Roughness localisation length of a single-mode wire

Statement and conventions

A wire has width W + δW(x), where δW is a stationary random function of zero mean. Its correlation function and one-dimensional spectrum are

C(x) = ⟨δW(x) δW(0)⟩,   S(q) = ∫ C(x) exp(−iqx) dx.

The integral runs over the whole axis and carries no factor 2π. One mode propagates, the motion is phase coherent, and T is the transmission probability between smooth leads. For weak fluctuations, a rough section of length L has

⟨ln T⟩ = −L/ℓ₀,   1/ℓ₀ = (dE₁/dW)² S(2k)/(ħv)².   (1)

Here E₁ is the edge of the lowest subband, k the wavenumber and v the group velocity. The length refers to the probability T; the transmitted amplitude decays over twice that length. This page solves a chain of rectangular bumps in closed form, calls its localisation length ℓ, and compares ℓ with ℓ₀.

The model

Keep one mode of one valley and one spin, with a parabolic band of mass m along the wire. Measure the energy E from the subband edge of the smooth wire, so that E = ħ²k²/(2m) and v = ħk/m. By definition of the model, the width enters through the linearised subband edge alone:

H = −(ħ²/2m) d²/dx² + V(x),   V(x) = (dE₁/dW) δW(x).

The roughness consists of N bumps of length b. In each bump δW is +w or −w, with equal probability, so the potential is ±U with U = |dE₁/dW| w. Each bump is followed by a smooth gap whose length g is uniformly distributed between 0 and D. All signs and gaps are independent. The mean period is d = b + D/2, and L = Nd is the mean length of the chain.

We work at the wavenumbers k = nπ/D, with n = 1, 2, 3, … At these values the round-trip phase 2kg covers n full turns uniformly.

One bump

Inside a bump of potential ±U the wavenumber is κ± = √[2m(E ∓ U)]/ħ. Matching ψ and dψ/dx at both ends gives

1/T± = 1 + (k² − κ±²)² sin²(κ±b)/(4k²κ±²).

Insert k² − κ±² = ±2mU/ħ² and write sinc z = (sin z)/z. Then

T± = 1/(1 + η±),   η± = (Ub/ħv)² sinc²(κ±b).   (2)

For E < U the wavenumber κ₊ is imaginary, and the sinc becomes sinh(|κ₊|b)/(|κ₊|b).

Two bumps, then N

Let two sections A and B be separated by a gap g. Let r_A and r_B be their reflection amplitudes as seen from the gap. Summing the geometric series of round trips gives

T = T_A T_B/|1 − ρ exp(iφ)|²,

where ρ = |r_A r_B| < 1 and φ = 2kg + arg(r_A r_B). The logarithm of the denominator has the convergent expansion

ln|1 − ρ exp(iφ)|² = −2 Σ ρᵖ cos(pφ)/p,   p = 1, 2, 3, …

The gap is independent of A and B, so φ is uniform and every cosine averages to zero. Hence

⟨ln T⟩ = ⟨ln T_A⟩ + ⟨ln T_B⟩.   (3)

This rule contains all multiple reflections and puts no limit on the strength of either section. Take A to be the first j bumps and B the next one. Induction on j gives ⟨ln T⟩ = −L/ℓ, with

1/ℓ = [ln(1 + η₊) + ln(1 + η₋)]/(2d).   (4)

Equation (4) is exact for the model at k = nπ/D, for every N and U.

The weak limit

The signs of different bumps are independent and have zero mean, so two points contribute to C(x) when they lie in the same bump. With one bump per length d,

C(x) = w²(b − |x|)/d for |x| < b,

and C vanishes beyond b. Its Fourier transform is

S(q) = (w²b²/d) sinc²(qb/2).   (5)

Now expand (4) in U at fixed k. To lowest order κ± = k and ln(1 + η±) = η±, so both signs give

η₀ = (Ub/ħv)² sinc²(kb).

Since U² = (dE₁/dW)² w², comparison with (5) at q = 2k shows that

η₀/d = (dE₁/dW)² S(2k)/(ħv)² = 1/ℓ₀.

This is the general statement (1). Reversing the sign of U exchanges η₊ and η₋, so (4) is even in U. The difference between 1/ℓ and 1/ℓ₀ therefore starts at order U⁴.

The same result for a general spectrum

Cut a weakly rough wire into pieces of length Λ, long compared with both 1/k and the range of C, but short compared with ℓ₀. In the first Born approximation a piece reflects with amplitude

r = (1/iħv) ∫ V(x) exp(2ikx) dx.

Averaging |r|² gives a double integral over C(x − x′). For Λ much longer than the range of C, this becomes

⟨|r|²⟩ = Λ (dE₁/dW)² S(2k)/(ħv)² = Λ/ℓ₀.

The reflection is small, so ln T = −|r|² to lowest order. Take as a premise that the pieces are independent and joined by uniform phases. Rule (3) then adds L/Λ equal terms and gives (1). The spectrum enters at 2k because reflection changes the wavenumber from k to −k. The choice of Λ requires kℓ₀ ≫ 1. In the bump model the uniform phases follow from the distribution of the gaps.

Numbers for a 5 nm wire

We represent a germanium wire of width W = 5 nm by a hard-wall model with an assumed confinement mass m_c = 0.2 mₑ and an assumed transport mass m = 0.1 mₑ, where mₑ is the free electron mass. The roughness parameters are also assumed: w = 0.4 nm, b = 5 nm and D = 40 nm. All results below belong to this model and are not measured properties of germanium.

The thickness is fixed and no larger than W. Up to a constant, E₁ = π²ħ²/(2m_c W²), so

|dE₁/dW| = π²ħ²/(m_c W³) = 30.1 meV/nm.

This gives U = 12.0 meV, and the mean period is d = 25 nm. The second subband starts 3π²ħ²/(2m_c W²) = 226 meV above the first, higher than every energy used here. In the table, ℓ comes from (4) and ℓ₀ from (1) with (5).

n | E (meV) | η₀ | ℓ (nm) | ℓ₀ (nm) | ℓ/ℓ₀ | kℓ₀
1 | 2.35 | 0.960 | 36.9 | 26.0 | 1.415 | 2.05
2 | 9.40 | 0.205 | 131 | 122 | 1.076 | 19.2
3 | 21.2 | 0.0691 | 364 | 362 | 1.005 | 85.3
4 | 37.6 | 0.0256 | 953 | 977 | 0.976 | 307
6 | 84.6 | 0.00253 | 9170 | 9890 | 0.927 | 4660

In every row except the first, ℓ differs from ℓ₀ by less than a tenth. For N = 20 bumps, or L = 500 nm, the row n = 2 gives ⟨ln T⟩ = −3.81, against −4.10 from (1). The typical transmission of the model, exp⟨ln T⟩, is then 0.0222.

Where weak scattering ends

Near the subband edge the velocity goes to zero and η₀ grows. To isolate this effect, shrink the bumps at fixed Ub and d, and take uniform independent phases as a premise at every energy. This premise replaces the condition k = nπ/D in the derivation of (4). The sinc factors tend to 1, and

η± = η = E*/E,   E* = m(Ub)²/(2ħ²),

ℓ₀ = dE/E*,   ℓ/ℓ₀ = η/ln(1 + η).

For short bumps with uniform phases, ℓ₀ is thus proportional to E, and it underestimates ℓ because ln(1 + η) < η. With our value of Ub, E* = 2.38 meV. Under the same premise, the ratio ℓ/ℓ₀ exceeds 1 by a tenth at η = 0.206, which is E = 11.5 meV. At E = E* each bump reflects with probability 1/2, and the ratio reaches 1/ln 2 = 1.44.

The row n = 1 lies close to E*. Its ratio is 1.42 and kℓ₀ is 2.05, so it marks the end of weak scattering for this wire. Reducing w tenfold at the same energy brings the ratio to 1.005.

The expansion in U also loses its leading term at a zero of the spectrum. At n = 8, where E = 150 meV, we have kb = π and S(2k) = 0, so (1) gives no localisation. For U ≪ E, however, κ±b ≈ π(1 ∓ U/2E), and (4) reduces to the fourth-order term

1/ℓ ≈ (Ub/ħv)² (U/2E)²/d.

This gives ℓ ≈ 9.89 × 10⁵ nm, against 9.83 × 10⁵ nm from (4) in full.

Range of validity

Equations (1) and (4) both assume coherent motion in a single mode, a potential linear in δW, and uniform independent phases between the scatterers. Equation (1) further keeps just the second order in δW. In the bump model this requires η₀ ≪ 1, and sinc²(κ±b), averaged over the two signs, must be close to sinc²(kb).

The full length ℓ is compared with the weak-scattering length ℓ₀ by plotting their ratio against E for U = 12.0 meV and b = 5 nm, with uniform phases taken as a premise at energies other than those of the table. Near and below E* = 2.38 meV the condition η₀ ≪ 1 fails, and the ratio lies well above 1, close to the short-bump result η/ln(1 + η). Towards the upper end of the plotted range the short-bump curve approaches 1, while the ratio for finite bumps falls to 0.927 at n = 6, because the average of sinc²(κ±b) there exceeds sinc²(kb).

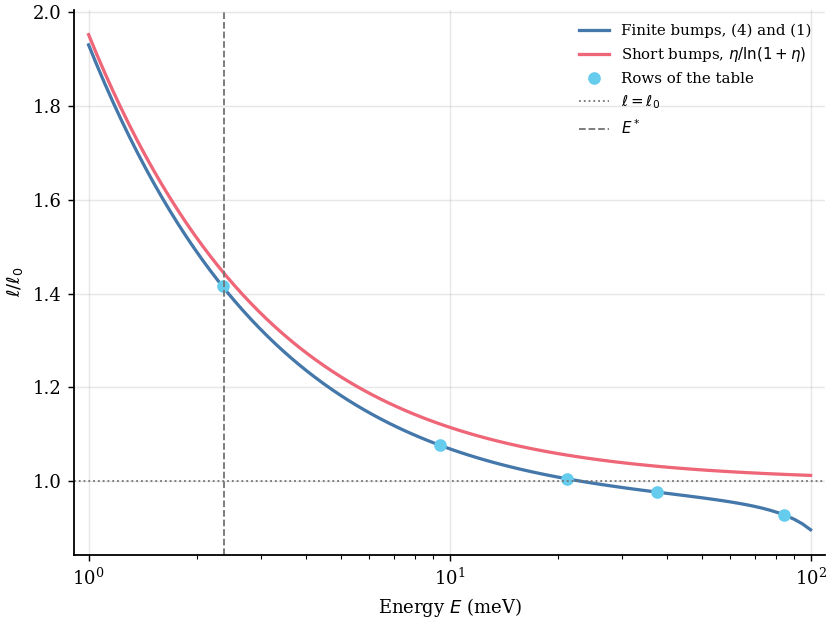

